\section*{Why do the three recipes for the magnetic transition moment in vibrational circular dichroism agree?}

\textbf{Question.} The rotational strength of a vibrational fundamental is $R=\operatorname{Im}(\boldsymbol\mu_{01}\cdot\mathbf m_{10})$, where $\boldsymbol\mu$ is the electric and $\mathbf m$ the magnetic dipole operator. In a real, non-degenerate electronic state the mean electronic magnetic moment vanishes at every geometry, so a Born--Oppenheimer product function gives me no electronic contribution to $\mathbf m_{10}$. I have three recipes for recovering it: let the electronic wave function depend on the nuclear velocities; mix in excited vibronic states through the nuclear kinetic energy; or take the overlap of two derivatives of the ground state, one with respect to a nuclear position and one with respect to a magnetic field (the Stephens tensor). The last contains no nuclear motion at all. Why should they give the same answer? And do they still agree when a mode of 1600 cm$^{-1}$ lies below an electronic gap of 0.5 eV?

\bigskip
\textbf{Answer.} All three compute one coefficient, the electronic magnetic moment per unit nuclear velocity, from one sum over excited states. I will define that sum and obtain it by each route, both for slow motion and at a finite vibrational frequency.

\subsection*{Premises and notation}

\begin{enumerate}
\item The electrons are non-relativistic and spin is left out. The clamped-nuclei Hamiltonian $H(X)$, which includes the nuclear repulsion, is real. Its eigenfunctions $\psi_n$, also written $|n\rangle$, are chosen real and form a complete orthonormal set. The ground state is non-degenerate, the index $e$ runs over all excited states, and $\Delta_e=E_e-E_0>0$.

\item The electronic magnetic moment is $\mathbf m=-\mu_B\mathbf L/\hbar$, with $\mathbf L$ the orbital angular momentum about a fixed origin. A uniform field adds $-\mathbf m\cdot\mathbf B$ to $H$ at first order. The moment of the moving nuclear charges is a separate additive term and is not included in $\mathbf m$ below.

\item The $X_a$ are Cartesian nuclear coordinates, $V_a=\dot X_a$ are their velocities, and $b$ labels a component of $\mathbf m$ or $\mathbf B$. A harmonic mode of angular frequency $\omega$ has the mass-weighted coordinate $Q$, with $X_a=X_a^0+S_aQ$ and real $S_a$.

\item The response is taken to first order in the nuclear motion or in the field, with electronic matrix elements and gaps evaluated at equilibrium. No gap equals $\hbar\omega$, and the admixtures of excited states are small compared with one. In time-dependent problems the driven solution is taken, with no free oscillation at $\Delta_e/\hbar$.
\end{enumerate}

The operator $\mathbf m$ is Hermitian and purely imaginary, so its matrix between real functions is imaginary and antisymmetric:
\begin{equation}\label{eq:m}
\langle n|m_b|n\rangle=0,\qquad
\langle e|m_b|0\rangle=ig_{eb},\qquad
\langle 0|m_b|e\rangle=-ig_{eb},
\end{equation}
with real $g_{eb}$. The first relation is the vanishing moment in your question.

Differentiating the normalisation of the real function $\psi_0$ gives $\langle 0|\partial\psi_0/\partial X_a\rangle=0$. Differentiating $H\psi_0=E_0\psi_0$ and projecting on $\psi_e$ gives the remaining components, which are real:
\begin{equation}\label{eq:d}
d_{ea}\equiv\Big\langle e\Big|\frac{\partial\psi_0}{\partial X_a}\Big\rangle
=-\frac{\langle e|\partial H/\partial X_a|0\rangle}{\Delta_e}.
\end{equation}
Now define
\begin{equation}\label{eq:I}
I_{ab}(\omega)=\sum_e\frac{\langle\partial\psi_0/\partial X_a|e\rangle\langle e|m_b|0\rangle}{\Delta_e}\,f_e
=i\sum_e\frac{d_{ea}\,g_{eb}}{\Delta_e}\,f_e ,
\end{equation}
where
\begin{equation}\label{eq:f}
f_e=\frac{1}{1-\eta_e^2},\qquad \eta_e=\frac{\hbar\omega}{\Delta_e}.
\end{equation}
At $\omega=0$ every $f_e$ equals one. For the mode I write $d_e=\sum_aS_ad_{ea}$ and $I_{Qb}=\sum_aS_aI_{ab}$, and I abbreviate
\begin{equation}\label{eq:G}
G_b(\omega)=2\hbar\operatorname{Im}I_{Qb}(\omega)=2\hbar\sum_e\frac{d_e\,g_{eb}}{\Delta_e}\,f_e .
\end{equation}

\subsection*{Route 1: nuclear velocity}

Let the nuclei follow a prescribed path $X(t)$, and expand the electronic state in the instantaneous eigenfunctions:
\begin{equation}
\Psi(t)=e^{-\frac{i}{\hbar}\int E_0\,dt}\Big[c_0\,\psi_0(X(t))+\sum_ec_e\,\psi_e(X(t))\Big].
\end{equation}
In $i\hbar\,\partial_t\Psi=H\Psi$ the time derivative acts on the coefficients and, through $\sum_aV_a\,\partial/\partial X_a$, on the basis functions. The $c_e$ are of first order, so the products $c_eV_a$ are of second order and drop out. Projection on $\psi_0$ then gives $\dot c_0=0$, and we set $c_0=1$. Projection on $\psi_e$ gives
\begin{equation}\label{eq:ode}
i\hbar\,\dot c_e-\Delta_ec_e=-i\hbar\sum_ad_{ea}V_a .
\end{equation}
By \eqref{eq:m}, the magnetic moment at first order is
\begin{equation}\label{eq:mean}
\langle m_b\rangle=\sum_e\big(ig_{eb}\,c_e^*-ig_{eb}\,c_e\big)=2\sum_eg_{eb}\operatorname{Im}c_e .
\end{equation}
A magnetic moment therefore requires an imaginary admixture, which a static displacement of a real wave function cannot supply.

\emph{Constant velocity.} The driven solution of \eqref{eq:ode} is the constant $c_e=i\hbar\sum_ad_{ea}V_a/\Delta_e$. Apart from the overall phase, the state is
\begin{equation}\label{eq:nvp}
\psi=\psi_0+i\hbar\sum_a\sum_e\frac{|e\rangle\langle e|\partial\psi_0/\partial X_a\rangle}{\Delta_e}\,V_a .
\end{equation}
Inserting these coefficients in \eqref{eq:mean} gives
\begin{equation}\label{eq:dmdV}
\frac{\partial\langle m_b\rangle}{\partial V_a}=2\hbar\sum_e\frac{d_{ea}\,g_{eb}}{\Delta_e}=2\hbar\operatorname{Im}I_{ab}(0).
\end{equation}

\emph{Harmonic motion.} Now $\ddot Q=-\omega^2Q$, and the right side of \eqref{eq:ode} is $-i\hbar d_e\dot Q$. Try $c_e=u_eQ+iw_e\dot Q$ with real constants $u_e$ and $w_e$. The real and imaginary parts of \eqref{eq:ode} become
\begin{equation}
\hbar\omega^2w_e-\Delta_eu_e=0,\qquad \hbar u_e-\Delta_ew_e=-\hbar d_e .
\end{equation}
The first gives $u_e=\hbar\omega^2w_e/\Delta_e$, which turns the second into $\Delta_e(1-\eta_e^2)w_e=\hbar d_e$. Hence
\begin{equation}\label{eq:ce}
c_e=d_ef_e\Big(\eta_e^2\,Q+\frac{i\hbar}{\Delta_e}\,\dot Q\Big),
\end{equation}
and \eqref{eq:mean} yields
\begin{equation}\label{eq:r1}
\langle m_b\rangle=G_b(\omega)\,\dot Q .
\end{equation}
Keeping $\dot c_e$ in \eqref{eq:ode} has multiplied the contribution of each excited state by its own factor $f_e$.

\subsection*{Route 2: vibronic coupling}

Here the mode is quantised, with momentum $P=-i\hbar\,\partial/\partial Q$ and total Hamiltonian $H+P^2/2$. On a product of an electronic function $\psi_n$ and a vibrational function $\chi$, the kinetic energy acts as
\begin{equation}\label{eq:kin}
\frac{P^2}{2}(\psi_n\chi)=\psi_n\frac{P^2}{2}\chi
-i\hbar\frac{\partial\psi_n}{\partial Q}\,P\chi
-\frac{\hbar^2}{2}\frac{\partial^2\psi_n}{\partial Q^2}\,\chi .
\end{equation}
This route takes two further premises. The last term, of second order in the geometry derivative of the electronic function, is dropped. Each excited potential surface is taken to be the ground-state parabola raised by $\Delta_e$.

The unperturbed states are then $\psi_n\chi_v$, with one set of oscillator functions $\chi_v$ and energies $E_n+\hbar\omega(v+\tfrac12)$. The middle term of \eqref{eq:kin} is the perturbation. It has no elements within the electronic ground state, because $\langle0|\partial\psi_0/\partial Q\rangle=0$. Its element from $\psi_0\chi_v$ to $\psi_e\chi_{v'}$ is $-i\hbar d_eP_{v'v}$, where $P_{v'v}=\langle\chi_{v'}|P|\chi_v\rangle$. First-order perturbation theory divides this element by the initial minus the final energy:
\begin{equation}\label{eq:vib}
\Psi_v=\psi_0\chi_v+\sum_e\sum_{v'}\frac{i\hbar\,d_eP_{v'v}}{\Delta_e+\hbar\omega(v'-v)}\,\psi_e\chi_{v'} .
\end{equation}
If the vibrational energies are omitted from the denominators, completeness gives $\sum_{v'}\chi_{v'}P_{v'v}=P\chi_v$. Equation \eqref{eq:vib} then becomes \eqref{eq:nvp} acting on $\chi_v$, with $V_a$ replaced by the operator $S_aP$. In this limit the first two routes agree at the level of the wave function.

Keep the full denominators and form $(m_b)_{10}=\langle\Psi_1|m_b|\Psi_0\rangle$. The zeroth-order term vanishes by \eqref{eq:m}. Since the $g_{eb}$ are constants, $m_b$ does not change the vibrational quantum number. It therefore selects $v'=1$ from the correction to the ket and $v'=0$ from the correction to the bra:
\begin{equation}
(m_b)_{10}=\sum_e\left[(-ig_{eb})\,\frac{i\hbar d_eP_{10}}{\Delta_e+\hbar\omega}
+\Big(\frac{i\hbar d_eP_{01}}{\Delta_e-\hbar\omega}\Big)^{*}(ig_{eb})\right].
\end{equation}
With $P_{01}^*=P_{10}$ the two terms have the same numerator, and
\begin{equation}
(m_b)_{10}=\hbar P_{10}\sum_ed_eg_{eb}\left[\frac{1}{\Delta_e+\hbar\omega}+\frac{1}{\Delta_e-\hbar\omega}\right].
\end{equation}
The bracket equals $2\Delta_e/(\Delta_e^2-\hbar^2\omega^2)=2f_e/\Delta_e$. Choosing real oscillator functions with $\langle\chi_1|Q|\chi_0\rangle>0$, we obtain
\begin{equation}\label{eq:r2}
(m_b)_{10}=G_b(\omega)\,P_{10},\qquad P_{10}=i\sqrt{\frac{\hbar\omega}{2}} .
\end{equation}
This is \eqref{eq:r1} with the classical velocity replaced by its matrix element, including every factor $f_e$.

\subsection*{Route 3: magnetic field}

\emph{Static field.} Clamp the nuclei and apply the perturbation $-m_bB_b$. First-order perturbation theory, with the phase chosen so that the correction is orthogonal to $\psi_0$, gives
\begin{equation}
\frac{\partial\psi_0}{\partial B_b}\bigg|_{B=0}=\sum_e\frac{|e\rangle\langle e|m_b|0\rangle}{\Delta_e}.
\end{equation}
Its overlap with the position derivative is the Stephens tensor, and comparison with \eqref{eq:I} shows that
\begin{equation}\label{eq:stephens}
\Big\langle\frac{\partial\psi_0}{\partial X_a}\Big|\frac{\partial\psi_0}{\partial B_b}\Big\rangle=I_{ab}(0).
\end{equation}
The sum in $I_{ab}(0)$ has one energy denominator between two matrix elements. Attaching the denominator to the position derivative produces the velocity correction in \eqref{eq:nvp}; attaching it to the magnetic element produces the field derivative. This is why a calculation with motionless nuclei contains the velocity response.

\emph{Oscillating field.} Let the field $B(t)$ point along $b$, with $\ddot B=-\omega^2B$, and write $\Psi=e^{-iE_0t/\hbar}(\psi_0+\sum_ez_e\psi_e)$ at the equilibrium geometry. Projecting the Schr\"odinger equation on $\psi_e$ gives, at first order,
\begin{equation}\label{eq:odeB}
i\hbar\,\dot z_e-\Delta_ez_e=-ig_{eb}B .
\end{equation}
Try $z_e=ir_eB+s_e\dot B$ with real constants. The real part of \eqref{eq:odeB} requires $s_e=-\hbar r_e/\Delta_e$, and the imaginary part requires $\hbar\omega^2s_e+\Delta_er_e=g_{eb}$. Solving the pair,
\begin{equation}
z_e=\frac{g_{eb}f_e}{\Delta_e}\Big(iB-\frac{\hbar}{\Delta_e}\,\dot B\Big).
\end{equation}
The force on the mode is $-\langle\Psi|\partial H/\partial Q|\Psi\rangle$, since $\mathbf m$ does not depend on $Q$. By \eqref{eq:d}, $\langle e|\partial H/\partial Q|0\rangle=-\Delta_ed_e$, so the part of the force induced by the field is
\begin{equation}\label{eq:r3}
F=2\sum_e\Delta_ed_e\operatorname{Re}z_e=-G_b(\omega)\,\dot B .
\end{equation}
To read this as a magnetic moment, suppose that the mode carries a moment $K\dot Q$ with some constant $K$. Its Lagrangian then contains the term $K\dot QB$, and the Euler--Lagrange equation acquires the force $-K\dot B$. Comparison with \eqref{eq:r3} gives $K=G_b(\omega)$, the coefficient found by the other two routes.

\subsection*{Result}

Under the stated premises, \eqref{eq:r1}, \eqref{eq:r2} and \eqref{eq:r3} contain the same coefficient:
\begin{equation}
\langle m_b\rangle=G_b(\omega)\,\dot Q,\qquad
(m_b)_{10}=G_b(\omega)\,P_{10},\qquad
F=-G_b(\omega)\,\dot B .
\end{equation}
Combined with the same electric transition moment, they give the same rotational strength. In the limit of slow motion, \eqref{eq:dmdV} and \eqref{eq:stephens} give
\begin{equation}
\boxed{\;\frac{\partial\langle m_b\rangle}{\partial V_a}=2\hbar\operatorname{Im}I_{ab}(0)
=2\hbar\operatorname{Im}\Big\langle\frac{\partial\psi_0}{\partial X_a}\Big|\frac{\partial\psi_0}{\partial B_b}\Big\rangle\;}
\end{equation}
At finite frequency each term of the sum is multiplied by $1/[1-(\hbar\omega/\Delta_e)^2]$.

The change can be bounded. Let $\hbar\omega$ lie below the smallest gap $\Delta_1$, so that $\eta_e\le\eta_1<1$. Because $f_e-1=\eta_e^2/(1-\eta_e^2)$ increases with $\eta_e$ in this range, the triangle inequality applied to \eqref{eq:I} gives
\begin{equation}
\big|I_{ab}(\omega)-I_{ab}(0)\big|\le\frac{\eta_1^2}{1-\eta_1^2}\sum_e\frac{|d_{ea}\,g_{eb}|}{\Delta_e}.
\end{equation}
For $\hbar\omega\ll\Delta_1$, the frequency-dependent tensor thus approaches the Stephens tensor with a difference of second order in $\hbar\omega/\Delta_1$.

\subsection*{Your numbers in a two-state model}

Take two real, geometry-independent basis states and the dimensionless coordinate $q=Q\sqrt{\omega/\hbar}$, with
\begin{equation}\label{eq:model}
H=\tfrac12\hbar\omega q^2\,\mathbb{1}+\begin{pmatrix}0&\lambda q\\ \lambda q&\Delta\end{pmatrix},\qquad
m_z=\begin{pmatrix}0&-ig\\ ig&0\end{pmatrix}.
\end{equation}
The gap is $\Delta=$ 0.5 eV and the wavenumber of the mode is 1600 cm$^{-1}$. The coupling $\lambda=$ 5 meV and the magnetic element $g=$ 1\,$\mu_B$ are assumed parameters, so the moments below belong to this model. The eigenvalues of the matrix in $H$ are $\Delta/2\pm\sqrt{\Delta^2/4+\lambda^2q^2}$. They have no term linear in $\lambda$, so at first order the two surfaces are parallel parabolas, as route 2 requires.

To first order in $q$ and in a field $B$ along $z$, the ground state has the components $1$ and $-(\lambda q-igB)/\Delta$. The second components of its two derivatives are $-\lambda/\Delta$ and $ig/\Delta$, and their overlap is
\begin{equation}
I_{qz}(0)=-\frac{i\lambda g}{\Delta^2}.
\end{equation}
Its imaginary part is −0.0200 $\mu_B$/eV. With a single excited state, $I_{qz}(\omega)=fI_{qz}(0)$, where $f=1/(1-\eta^2)$ and $\eta=\hbar\omega/\Delta$. Using $I_{Qz}=\sqrt{\omega/\hbar}\,I_{qz}$ in \eqref{eq:G} and \eqref{eq:r2},
\begin{equation}\label{eq:final}
(m_z)_{10}=i\sqrt2\,\hbar\omega\operatorname{Im}I_{qz}(\omega)
=-i\,\frac{\sqrt2\,\hbar\omega\,\lambda g}{\Delta^2-\hbar^2\omega^2}.
\end{equation}
Here $\hbar\omega=$ 0.1984 eV, so $\eta=$ 0.397 and $f=$ 1.187. The Stephens tensor, which sets $f=1$, gives a transition moment of magnitude 0.005611 $\mu_B$. Keeping the frequency, by any of the three routes, gives 0.006659 $\mu_B$.

As a check without perturbation theory, add the nuclear kinetic energy to \eqref{eq:model} and diagonalise in the basis of the two electronic states times the eight lowest oscillator functions. The element of $m_z$ between the two lowest eigenstates has magnitude 0.006656 $\mu_B$, which agrees with \eqref{eq:final} to within one part in a thousand.

For your gap and mode, then, the three routes agree with one another when the frequency is treated alike in each. Their common value exceeds the static Stephens value by $f-1$, or 18.7 per cent, a ratio that at first order is independent of the assumed $\lambda$ and $g$.

How large must the gap be for the static tensor to suffice? The plot shows $|(m_z)_{10}|$ against $\Delta$ with and without the factor $f$, for the mode of 1600 cm$^{-1}$ with $\lambda=$ 5 meV and $g=$ 1\,$\mu_B$, and the single point is the diagonalisation at your gap. The curves separate as $\Delta$ falls towards $\hbar\omega$, while for gaps above 0.91 eV the finite-frequency moment exceeds the static one by less than one part in twenty.

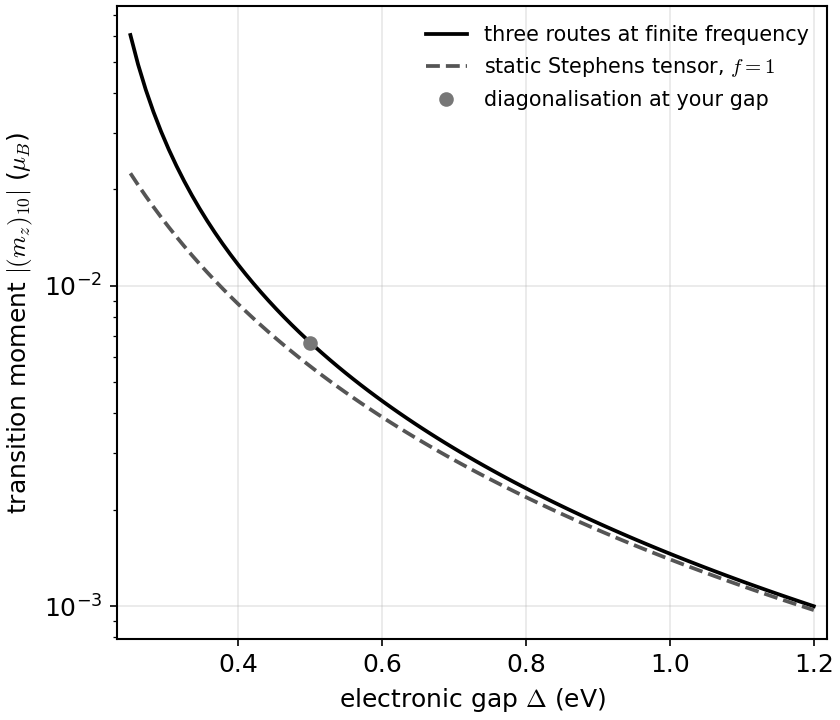

